# Ion yields and line strengths from one mixing angle

Two electrons in the same $p$ shell, with total angular momentum $J=0$, have only two independent states. Electron repulsion favours the state with total orbital momentum and spin $L=S=1$, a triplet; spin–orbit coupling favours the state in which each electron has $j=1/2$. The figure follows the lower eigenstate of a model containing just these two interactions, as the spin–orbit splitting of the pair grows relative to the repulsion splitting.

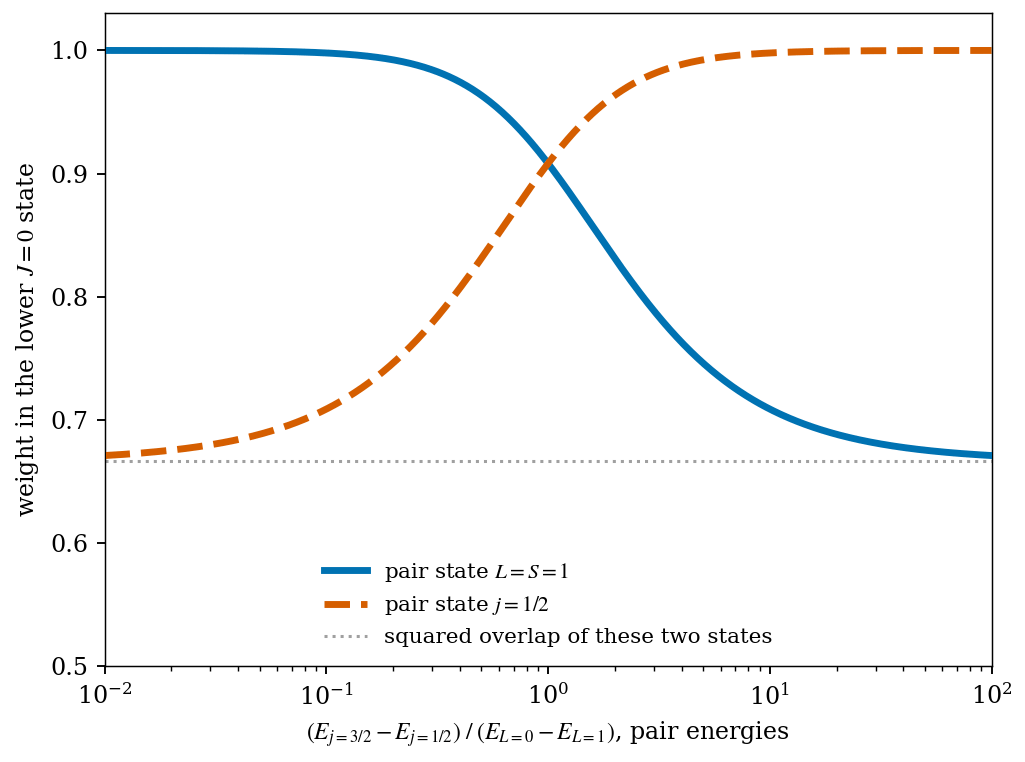

Each curve corresponds to a different experiment. Remove one electron with a photon of energy far above threshold. The ion is left with $j=1/2$ or $j=3/2$, and if both kinds of orbital share one radial function, the fraction left with $j=1/2$ is the dashed weight, $w_j$. The solid weight, $w_L$, appears in optical spectra. Electric dipole transitions conserve spin, so of the total line strength connecting the two $J=0$ levels to one pure triplet level of another configuration, the lower level carries the share $w_L$.

Suppose that the ions with $j=1/2$ and $j=3/2$ appear in the ratio $4:1$, so that $w_j=0.8$. Find this height on the dashed curve, then go vertically to the solid one. The height there is the predicted share of the line strength, obtained from ion counting alone.

The link between the two readings is geometric. Draw the two favoured states as unit vectors in a plane. Their squared overlap, the dotted line, is $2/3$, so the angle between them is

$$
\theta_0=\arccos\sqrt{2/3}\approx35.3^\circ .
$$

With suitable signs, the lower eigenstate lies between these vectors, because each interaction pulls it towards its own favoured state. The two angles therefore add up:

$$
\arccos\sqrt{w_L}+\arccos\sqrt{w_j}=\theta_0 .
$$

The energy ratio has dropped out. For $w_j=0.8$ the second angle is $26.6^\circ$, which leaves $8.7^\circ$ for the first; its squared cosine is the height just read from the solid curve.

The state has thus turned through about a quarter of $\theta_0$, yet the solid curve has covered much less than a quarter of its descent to the dotted line. The lost weight is $\sin^2\theta$, which grows only quadratically at small angles $\theta$. The same geometry sets the height of the crossing, where the state bisects $\theta_0$ and both descriptions are equally good.

The sum rule also tests the model and the two readings together. If the angles inferred from the two experiments do not add up to $\theta_0$ within their errors, the fault may lie in the $J=0$ states, for instance an admixture of another configuration. It may equally lie in a reading: spin–orbit coupling can mix singlet character into the final level of the optical line, or give the two kinds of orbital different radial functions.